Hund suppression of the coherence scale and spin-orbital separation: a worked problem

PROBLEM

In dynamical mean-field theory a lattice site is treated as an impurity in a bath of conduction electrons. Take one such site as a model of the iron d shell in FeSe, with M = 5 degenerate orbitals and a bath that is held fixed. All energies, couplings and fillings below are assumed, so the results belong to the model and not to FeSe.

Each orbital a has its own conduction channel. The band is flat and runs from −D to D around the Fermi level, with density of states ρ = 1/(2D) per spin and channel. Spins are measured in units of ħ. The scales T_K, T_K*, T_orb and T_spin are energies, and division by k_B converts them to kelvin. Hund's coupling acts on the total spin S_tot of the shell:

H_H = −(J_H/2) S_tot².

The assumed energies are D = 2 eV, J_H = 0.4 eV and a Kondo exchange J_K = 1 eV.

(a) At half filling, let each orbital hold one electron, of spin s_a, with the antiferromagnetic exchange

H_K = J_K Σ_a s_a·σ_a.

Here σ_a is the conduction spin of channel a at the site, built from the Pauli matrices divided by 2. Find the Kondo scale T_K for J_H = 0.

(b) Switch on J_H. Find the coherence scale T_K*, defined as the Kondo scale of the locked spin.

(c) Put M + 1 electrons in the shell and let the exchange transfer orbital labels as well as spin:

H_K′ = (J′/2) Σ d†_bν d_aμ c†_aμ c_bν.

The operators d and c annihilate shell and conduction electrons at the site, and the sum runs over orbitals a, b and spins μ, ν. Start at a band cutoff Λ′ equal to the Hund gap of this shell, with an assumed coupling g′ = ρJ′ = 0.3 there. Bound the scales T_orb and T_spin at which the orbital and spin couplings reach 1, and describe the site at T = 100 K.

Use three premises. First, scaling is carried to second order in the couplings. Second, the Hund term is ignored while the cutoff exceeds the gap between the two lowest multiplets, and below that gap only the lowest multiplet is kept. Third, once the orbital coupling reaches 1 the orbital label counts as screened: the orbital-dependent terms are dropped, and the orbitally averaged spin coupling carries over unchanged.

SOLUTION

Step 1. The scaling rule

Write ρ times the exchange as a dimensionless matrix V, a sum of products A⊗B in which A acts on the degenerate impurity states and B on the scattered electron. Lower the cutoff Λ by |dΛ| and set dℓ = |dΛ|/Λ, so that ℓ grows as the energy falls.

Two virtual processes are removed. An electron visits the upper band edge at an energy cost Λ, which gives −V² dℓ in second-order perturbation theory. Or a hole visits the lower edge. In that case the outgoing electron is created before the incoming one is absorbed, so the conduction matrices multiply in reverse order and fermion exchange flips the sign. Define the reversed product by

(A⊗B)∘(A′⊗B′) = AA′⊗B′B.

The two processes together give

dV/dℓ = V∘V − V².   (1)

A term of V proportional to the unit matrix cancels on the right of (1), so such terms can be dropped.

Pause and predict: for an impurity spin of size S, does the growth rate of the exchange depend on S?

Let X = S_tot·σ, where σ is the spin of the scattered electron. Use σ_p σ_q = δ_pq/4 + (i/2) ε_pqr σ_r and ε_pqr S_p S_q = i S_r, with repeated indexes summed. Then

X² = C − X/2,   X∘X = C + X/2,   C = S(S + 1)/4.   (2)

The size of the spin sits in C, which cancels in the difference. For V = gX and any S, equation (1) becomes

dg/dℓ = g²,   so   1/g(Λ) = 1/g(Λ₀) − ln(Λ₀/Λ),   (3)

where Λ₀ is the starting cutoff.

Step 2. Independent orbitals

For J_H = 0 each orbital is a separate spin-1/2 problem. Define its Kondo scale as the cutoff at which 1/g in (3) extrapolates to zero. With g₀ = ρJ_K at Λ₀ = D,

T_K = D exp(−1/g₀),   g(Λ) = 1/ln(Λ/T_K).   (4)

The data give ρ = 0.250 eV⁻¹ and g₀ = 0.250. Hence

T_K = 2 eV × exp(−4) = 36.6 meV,

or T_K/k_B = 425 K.

Step 3. Locking the spins

A multiplet of spin S has the Hund energy −J_H S(S + 1)/2. The lowest has S = M/2, and the gap to spin S − 1 is

Λ_H = (J_H/2)[S(S + 1) − (S − 1)S] = J_H S.

For S = 5/2 this is Λ_H = 1 eV.

Pause and predict: below Λ_H each channel sees the large spin S in place of a spin 1/2. Is its coupling constant larger or smaller than before?

The states with S = M/2 are symmetric under every permutation of the M spins. All the s_a therefore have the same matrix elements inside this multiplet. Their sum is S_tot, so each acts as S_tot/M, and

J_K Σ_a s_a·σ_a → (J_K/M) S_tot·Σ_a σ_a.   (5)

The coupling is smaller by the factor M. The exchange conserves the channel index, so each channel obeys (3) separately, and neither the number of channels nor the larger spin makes up for the loss at second order.

Step 4. Joining the two stages

Pause and predict: the coupling is divided by M at Λ_H. Does this divide the Kondo scale by M, or change it by a power?

The first stage runs from D to Λ_H and ends at g_H = 1/ln(Λ_H/T_K). By (5), the second stage starts from g_H/M. Its inverse coupling is

1/g(Λ) = M ln(Λ_H/T_K) − ln(Λ_H/Λ).

This vanishes at Λ = T_K*, where ln(Λ_H/T_K*) = M ln(Λ_H/T_K). The factor M multiplies a logarithm and so becomes a power:

T_K* = J_H S [T_K/(J_H S)]^M,   S = M/2.   (6)

The derivation requires T_K < J_H S < D, with g_H < 1 so that the spins lock before the first stage reaches strong coupling. Here g_H = 0.302, and locking lowers it to 0.0605. With T_K/Λ_H = 0.0366,

T_K* = 1 eV × (0.0366)^5 = 6.60 × 10⁻⁸ eV,

or T_K*/k_B = 7.65 × 10⁻⁴ K. Hund's coupling has lowered the scale by a factor of 5.55 × 10⁵.

For smaller half-filled shells with the same D, J_K and J_H, equation (6) gives:

M = 2: Λ_H = 0.400 eV, T_K*/k_B = 38.9 K
M = 3: Λ_H = 0.600 eV, T_K*/k_B = 1.58 K
M = 4: Λ_H = 0.800 eV, T_K*/k_B = 0.0408 K

The prefactor of (6) depends on the second premise. Joining the stages at κΛ_H multiplies T_K* by κ^(1−M) and leaves the power of T_K unchanged.

The coherence scale T_K*/k_B from (6) is plotted against J_H for half-filled shells with M = 2 to 5, at fixed D = 2 eV and J_K = 1 eV, over a range in which g_H < 1 and J_H S < D. On logarithmic axes each shell gives a straight line of slope 1 − M, below the value T_K/k_B = 425 K for independent orbitals. Each added orbital lowers the scale and makes its fall with J_H steeper.

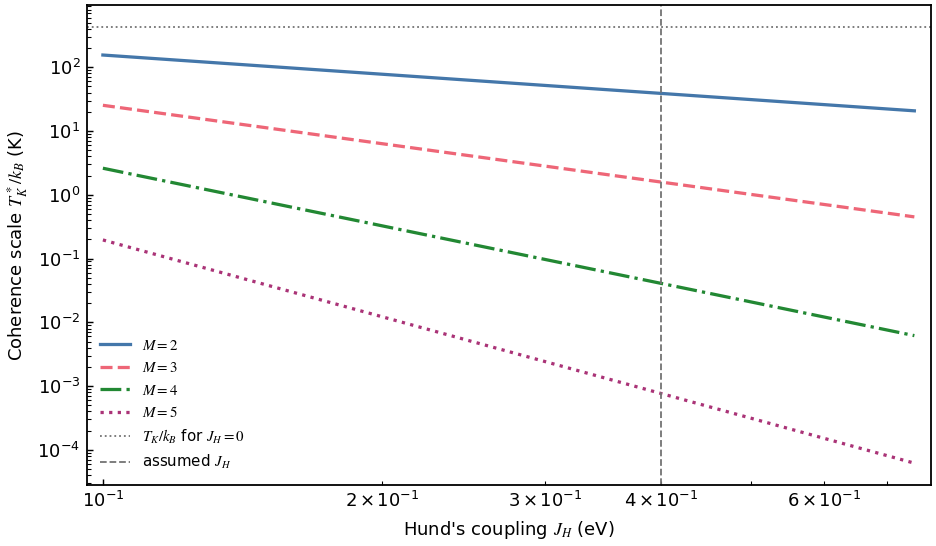

Step 5. One electron away from half filling

With M + 1 electrons, the lowest multiplet has one doubly occupied orbital and M − 1 aligned spins. Its spin is S′ = (M − 1)/2 = 2, so Λ′ = J_H S′ = 0.800 eV.

Pause and predict: what can a conduction electron now exchange with the shell, besides spin?

It can exchange the label of the doubly occupied orbital. The state of highest spin projection is d†_a↓ acting on the fully spin-up, half-filled shell. That shell is unchanged, up to a phase, by unitary rotations of the orbitals, so the label a transforms like the orbital label of one electron. The operator that swaps it with the label of the scattered electron is

P = Σ_ab E_ab⊗E_ba,   E_ab = |a⟩⟨b|.

Both H_H and H_K′ are invariant under joint spin rotations and joint orbital rotations of shell and bath. The two spins combine in two ways, and the two orbital labels combine symmetrically or antisymmetrically. By Schur's lemma there are four invariant operators, which can be taken as 1, X, P and XP. Dropping the unit matrix,

V = αX + βP + γXP.   (7)

The elements diagonal in the orbital labels fix the coefficients. The terms of H_K′ with a = b are J′ s_a·σ_a + (J′/4) n_a n_ca, where n_a and n_ca count the shell and conduction electrons in orbital a.

If the electron arrives in a singly occupied orbital, the diagonal element of P is 0. The argument of Step 3, applied to M − 1 spins, gives g′[X/(M − 1) + 1/4]. If it arrives in the doubly occupied orbital, the diagonal element of P is 1 and that orbital has no spin, which gives g′/2. After the common constant g′/4 is removed, the starting values are

α = g′/(M − 1),   β = g′/4,   γ = −g′/(M − 1).   (8)

Step 6. The coupled flow

Pause and predict: two swaps restore the labels, so P² = 1. What is P∘P?

In P∘P = Σ E_ab E_ef ⊗ E_fe E_ba the product requires e = b, and the remaining sum over b is free. It counts the M orbitals of the virtual hole, so P∘P = MP.

Insert (7) in (1) and use (2), now with C = S′(S′ + 1)/4 = (M² − 1)/16. The terms in αβ cancel, leaving

dV/dℓ = α²X + β²(MP − 1) + γ²[M(C + X/2)P − C + X/2] + 2αγXP + 2βγX(MP − 1).

The coefficients of X, P and XP give

dα/dℓ = α² + γ²/2 − 2βγ,
dβ/dℓ = Mβ² + MCγ²,
dγ/dℓ = Mγ²/2 + 2αγ + 2Mβγ.

The average of P over the orbital labels is 1/M, so the orbitally averaged spin coupling is x = α + γ/M. Define the orbital coupling as y = Mβ, so that x and y both obey (3) when γ = 0. Combining the three equations gives

dy/dℓ = y² + w,   dx/dℓ = x² + ηw,   (9)

where w = M²Cγ² ≥ 0 and η = 16/M⁴. By (8), the flow starts at

x₀ = g′/M,   y₀ = Mg′/4.

The spin coupling carries the same factor 1/M as at half filling. The orbital coupling starts M²/4 times higher, and it receives the whole mixed term w while the spin coupling receives the fraction η. For M = 2 the two flows coincide. For M = 5 the values are x₀ = 0.0600, y₀ = 0.375 and η = 0.0256.

Step 7. The two scales

Pause and predict: can the order of the two scales be found without solving for γ?

It can, because w is not negative and enters both equations (9). Measure ℓ from Λ′. The first equation gives d(1/y)/dℓ ≤ −1, so y reaches 1 at some ℓ_orb ≤ 1/y₀ − 1. Therefore

T_orb ≥ Λ′ exp(1 − 1/y₀) = 151 meV,   (10)

or T_orb/k_B ≥ 1750 K.

The same equation limits the effect of w on the spin. Since w ≤ dy/dℓ, the integral of w up to ℓ_orb is at most 1 − y₀. Beyond ℓ_orb the third premise sets w = 0. Integrating the second equation (9) from 0 to ℓ then gives

x(ℓ) ≤ x₁ + ∫x² dℓ,   x₁ = x₀ + η(1 − y₀) = 0.0760.

Call the right side of the inequality z. It starts at x₁ and obeys dz/dℓ = x² ≤ z², so 1/z ≥ 1/x₁ − ℓ. In the other direction, dx/dℓ ≥ x² gives 1/x ≤ 1/x₀ − ℓ. Together,

1/x₁ − ℓ ≤ 1/x(ℓ) ≤ 1/x₀ − ℓ.   (11)

When the orbital coupling reaches 1, the spin coupling is thus at most 0.0870. This bound concerns ℓ ≤ ℓ_orb and does not need the third premise.

Setting x = 1 in (11) brackets the spin scale:

Λ′ exp(1 − 1/x₀) ≤ T_spin ≤ Λ′ exp(1 − 1/x₁).   (12)

Thus T_spin lies between 1.26 × 10⁻⁷ eV and 4.20 × 10⁻⁶ eV. Dividing (10) by the upper bound in (12),

T_orb/T_spin ≥ exp(1/x₁ − 1/y₀) = 3.60 × 10⁴.

Step 8. Between the scales

Pause and predict: at 100 K, which of the two degrees of freedom is screened?

Stop the flow at Λ = k_B T = 8.62 meV, where ℓ = ln(Λ′/k_B T) = 4.53. This cutoff lies below the bound (10), so the orbital label is screened. It lies above the whole range (12), and (11) gives x ≤ 0.116. The spin is still weakly coupled. To zeroth order in x it is a free moment, with a Curie susceptibility proportional to 1/T.

ANSWERS FOR THE MODEL

(a) Without Hund's coupling, T_K/k_B = 425 K.

(b) Locking reduces the exchange to J_K/M and gives T_K* = J_H S [T_K/(J_H S)]^M, so T_K*/k_B = 7.65 × 10⁻⁴ K.

(c) With one extra electron, T_orb/k_B ≥ 1750 K, while T_spin/k_B lies between 0.00146 K and 0.0487 K. Hence T_orb ≫ T_spin, and at 100 K the site has a screened orbital label and an unscreened spin.